The missing minus sign in Carr-Purcell echo trains

1. Model and conventions

The system is a model ensemble of donor electron spins in doped silicon. Each spin is a two-level system driven by microwave pulses, and all spins start fully polarised. The task is to predict what a receiver collects when it adds nine successive spin echoes in memory.

The premises are as follows.

- The frame rotates at the drive frequency. Between pulses a spin has the Hamiltonian H = ħΔσz/2, with a static detuning Δ that differs from spin to spin.
- Ra(θ) = exp(−iθσa/2) turns the Bloch vector by θ about axis a in the right-handed sense.
- Refocusing pulses are instantaneous rotations about +y by π + d, with the same error d for every spin and every pulse, and |d| < π.
- Pulses come at times τ, 3τ, 5τ and so on. Echo number n is read at time 2nτ.
- Relaxation is left out, and the starting state is prepared without error.

Two choices of starting phase are compared. In the Carr-Purcell choice (CP) the spins start along +x, perpendicular to the pulse axis. In the Meiboom-Gill choice (MG) they start along +y, parallel to it. Signals are given in units of the starting signal, so a perfectly refocused echo has magnitude 1.

The assumed pulse error is 5 % of π, which makes d = 0.157 rad. The half-interval is τ = 10 µs. The detunings have an assumed Gaussian distribution with zero mean and an rms width of 0.3 rad/µs.

One cycle consists of free precession, a pulse and free precession again. With φ = Δτ it is

U = Rz(φ) Ry(π + d) Rz(φ).

Write s = sin(d/2) and c = cos(d/2). Then Ry(π + d) = −s − i c σy. Because σz and σy anticommute, Rz(φ) σy Rz(φ) = σy. The unit term gives Rz(φ)Rz(φ) = cos φ − i σz sin φ. Hence

U = −s cos φ − i (c σy − s sin φ σz).

A rotation by Θ about a unit vector u has the form cos(Θ/2) − i sin(Θ/2) u·σ. Comparison gives

Θ = π + ε, with ε = 2 arcsin(s cos φ),
u = (0, cos χ, −sin χ), with tan χ = tan(d/2) sin φ.

To first order in d, ε = d cos φ and χ = d sin φ / 2. The cycle is therefore a rotation by nearly π about an axis close to y.

2. WRONG ATTEMPT: the result of this section is false

The lines are numbered W1 to W5 so that the fault can be located.

W1. In the CP choice the spin starts along x, which is perpendicular to u. After n cycles it has turned by nΘ about u, so its x component is Mx(n) = cos(nΘ).

W2. The angle is Θ = π + ε, with ε = d cos φ to first order.

W3. The π in each cycle is the refocusing itself. It brings the spins back to where they started, so only the error angle accumulates: cos(nΘ) = cos(nε).

W4. Averaging over uniformly distributed φ gives ⟨Mx(n)⟩ = ⟨cos(nd cos φ)⟩ = J0(nd), where J0 is the Bessel function of order zero.

W5. The ninth echo is then J0(9d) = +0.559. The sum of the nine echoes is J0(d) + J0(2d) + … + J0(9d) = +7.38.

The false conclusion is that the receiver can add the CP echoes as they arrive and collect a sum of +7.38.

3. The symptom

Set d = 0 and follow one spin through one cycle by hand.

- Start: (1, 0, 0).
- After the first precession: (cos φ, sin φ, 0).
- After a π rotation about y, which reverses x and z: (−cos φ, sin φ, 0).
- After the second precession, the x component is (−cos φ) cos φ − (sin φ) sin φ = −1.

The y component is (−cos φ) sin φ + (sin φ) cos φ = 0. Every spin arrives at −x, whatever its detuning. The first echo with perfect pulses is therefore −1, while line W4 gives J0(0) = +1. The magnitude agrees and the sign does not.

The same test on the second echo reveals nothing. A second perfect cycle takes −x back to +x, and W4 again gives +1. A check of this formula has to include an odd echo.

4. The faulty line

The fault is in W3. "Refocused" means that all spins point the same way again. It does not mean that they point the way they started. The π in Θ has to stay inside the cosine:

cos(nΘ) = cos(nπ + nε) = (−1)^n cos(nε).

The step from cos(nΘ) to cos(nε) holds for even n. For odd n it reverses the sign of the echo. W1 is correct, and W2 is correct to first order. W4 and W5 inherit the fault.

5. The mended derivation for CP

Start again from W1 and keep the full angle:

Mx(n) = (−1)^n cos(2n arcsin(s cos φ)).

The y component of the same spin is −sin(nΘ) sin χ. It is odd in φ, because χ is odd and Θ is even. It averages to zero over a symmetric distribution of detunings, so the CP echo lies along the x axis.

The average over uniform φ can be done term by term. For integer n the cosine is a polynomial:

cos(2n arcsin v) = Σk (−1)^k 4^k Qk v^(2k) / (2k)!,

where k runs from 0 to n, Q0 = 1 and Qk = n² (n² − 1²) … (n² − (k − 1)²). The average of cos^(2k) φ is (2k)! / (4^k k!²). The factors 4^k and (2k)! cancel, which leaves

⟨Mx(n)⟩ = (−1)^n En, with En = Σk (−1)^k Qk s^(2k) / k!².

Two forms of En are useful.

First, let d become small while nd stays fixed. Then Qk tends to n^(2k), and s^(2k) tends to (d/2)^(2k). The sum becomes Σk (−1)^k (nd/2)^(2k) / k!², which is J0(nd). The mended form of W4 is therefore

⟨Mx(n)⟩ ≈ (−1)^n J0(nd).

Second, for any d within the premises, the Legendre polynomials Pn give a closed form. Pn(cos d) has the coefficients (−1)^k (n + k)! / ((n − k)! k!²) in powers of s². Also, for k ≥ 1, Qk = n (n + k − 1)! / (n − k)!, and this is half the sum of (n + k)!/(n − k)! and (n + k − 1)!/(n − k − 1)!, where the last fraction counts as zero for k = n. Both polynomials equal 1 at s = 0, which settles k = 0. So

En = [Pn(cos d) + Pn−1(cos d)] / 2.

For the ninth echo this gives E9 = 0.55962, against J0(9d) = 0.55940.

6. What the receiver adds up

The alternating sign makes the sum of the raw CP echoes telescope. Term n is

(−1)^n Pn(cos d)/2 − (−1)^(n−1) Pn−1(cos d)/2,

so each Legendre polynomial between the ends appears twice with opposite signs. With P0 = 1, the sum over N echoes is

S(N) = [(−1)^N PN(cos d) − 1] / 2.

Because |PN(cos d)| ≤ 1, S(N) lies between −1 and 0 for every N. Adding more raw CP echoes can never collect more than the magnitude of one starting signal.

The cure in data processing is to multiply echo n by (−1)^n before adding. The sum then becomes E1 + E2 + … + EN. This repairs the addition but leaves the decay of En. The term k = 1 in the series shows how that decay starts: En = 1 − n² s² + …, so the loss initially grows as the square of the number of pulses.

7. The MG choice under the same pulses

In the MG choice the spin starts along y, close to the rotation axis u. The component along u stays fixed, and the small remainder turns about u. The y component after n cycles is

My(n) = cos²χ + sin²χ cos(nΘ) = 1 − 2 sin²χ sin²(nΘ/2).

From the definition of χ,

sin²χ = s² sin²φ / (1 − s² cos²φ) ≤ s².

It follows that My(n) ≥ 1 − 2s² = cos d for every n and every detuning. The loss is at most of order d², however many pulses are applied. The bound is reached at φ = π/2 for odd n.

The π in Θ matters here as well. To leading order at fixed nd, the loss is (d²/4) sin²φ [1 − (−1)^n cos(nd cos φ)]. Integration by parts gives ⟨sin²φ cos(z cos φ)⟩ = J1(z)/z, and therefore

⟨My(n)⟩ ≈ 1 − (d²/4) [1/2 − (−1)^n J1(nd)/(nd)].

For small nd, J1(nd)/(nd) tends to 1/2. The bracket then tends to 1 for odd n and to 0 for even n. Early odd echoes carry a loss of d²/4, while in early even echoes this term cancels. In MG the alternation changes a small loss, whereas in CP it changes the sign of the whole signal.

8. Is a uniform phase justified?

The detunings are Gaussian, so φ is Gaussian too, with an rms value σφ equal to the rms detuning times τ. Here σφ = 3 rad.

At an echo, Mx in CP and My in MG are finite products of rotation matrices. They are even in φ and have period π, so each is a constant plus a finite sum of terms ak cos(2kφ). The constant is the uniform average. Each |ak| is at most 2, because the component itself lies between −1 and 1. The Gaussian average of cos(2kφ) is exp(−2k²σφ²). The Gaussian and uniform averages therefore differ by at most

2 Σk exp(−2kσφ²) = 2 / (exp(2σφ²) − 1), with k ≥ 1.

For the model this bound is 3.0 × 10⁻⁸, which is below the last digit of every signal printed here.

9. Size of the error in the donor-spin model

The table compares the false formula with the mended results. The CP column uses the Legendre form, and the MG column uses the leading-order formula.

Echo n | FALSE: J0(nd) | CP: (−1)^n En | MG: ⟨My⟩
1 | 0.9938 | -0.9938 | 0.99384
2 | 0.9755 | 0.9755 | 0.99996
3 | 0.9452 | -0.9453 | 0.99392
8 | 0.6425 | 0.6427 | 0.99943
9 | 0.5594 | -0.5596 | 0.99454

Single echo. The ninth CP echo is −0.560, not +0.559. The false value is too high by 1.12 starting signals, about twice the magnitude of the echo itself.

Echo number n is varied at a fixed pulse error of 5 % of π, with the mended CP and MG signals shown as points and the false formula J0(nd) and its mirror image −J0(nd) as continuous curves. The even CP echoes fall on the false curve and the odd ones on its mirror image, while the MG echoes all stay close to 1.

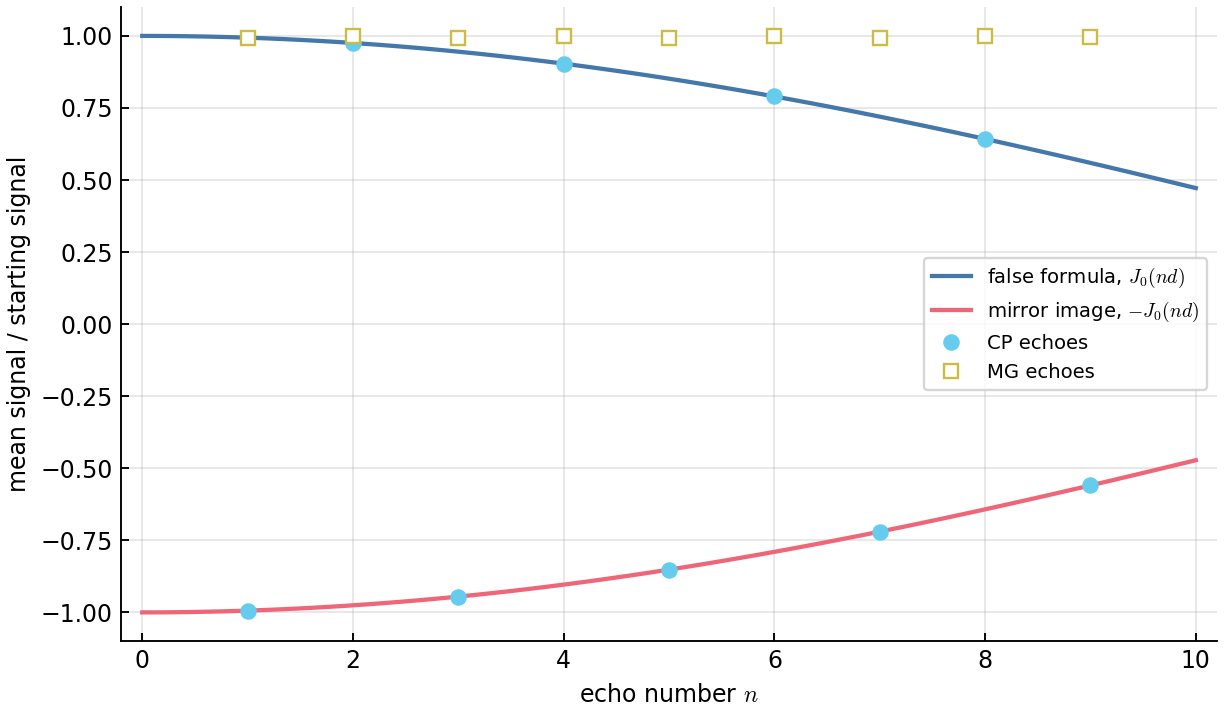

Sum of nine echoes. The raw CP sum is S(9) = −0.758, not +7.38. The prediction is off by 8.14 starting signals and has the wrong sign. With the weights (−1)^n the CP sum becomes +7.38. The MG sum, added without weights, is +8.97.

State readout. Suppose an ideal rotation by −π/2 about y follows the ninth echo. It carries +x to +z, so the ensemble-averaged probability of finding σz = +1 is (1 + ⟨Mx⟩)/2. The false formula gives 0.780, while the mended one gives 0.220. The slip exchanges the more probable outcome with the less probable one.

The factor (−1)^n is not the only source of sign changes in a long train. The leading-order envelope J0(nd) has its first zero at nd = 2.40, which corresponds to n = 15.3 on a continuous scale. Just beyond that zero J0 is negative, and the echo has the sign opposite to (−1)^n. The nine echoes used here all lie before the zero.

10. A problem with its solution

Problem. The receiver adds one more raw CP echo, the tenth. What is the new sum, and why is it so different from S(9)?

Solution. For N = 10 the telescoped formula gives S(10) = [P10(cos d) − 1]/2 = −0.286. The tenth echo is positive and cancels most of the negative sum left by the first nine. With perfect pulses PN(1) = 1, so the raw sum would be −1 after every odd echo and 0 after every even one. The false formula would give N in both cases.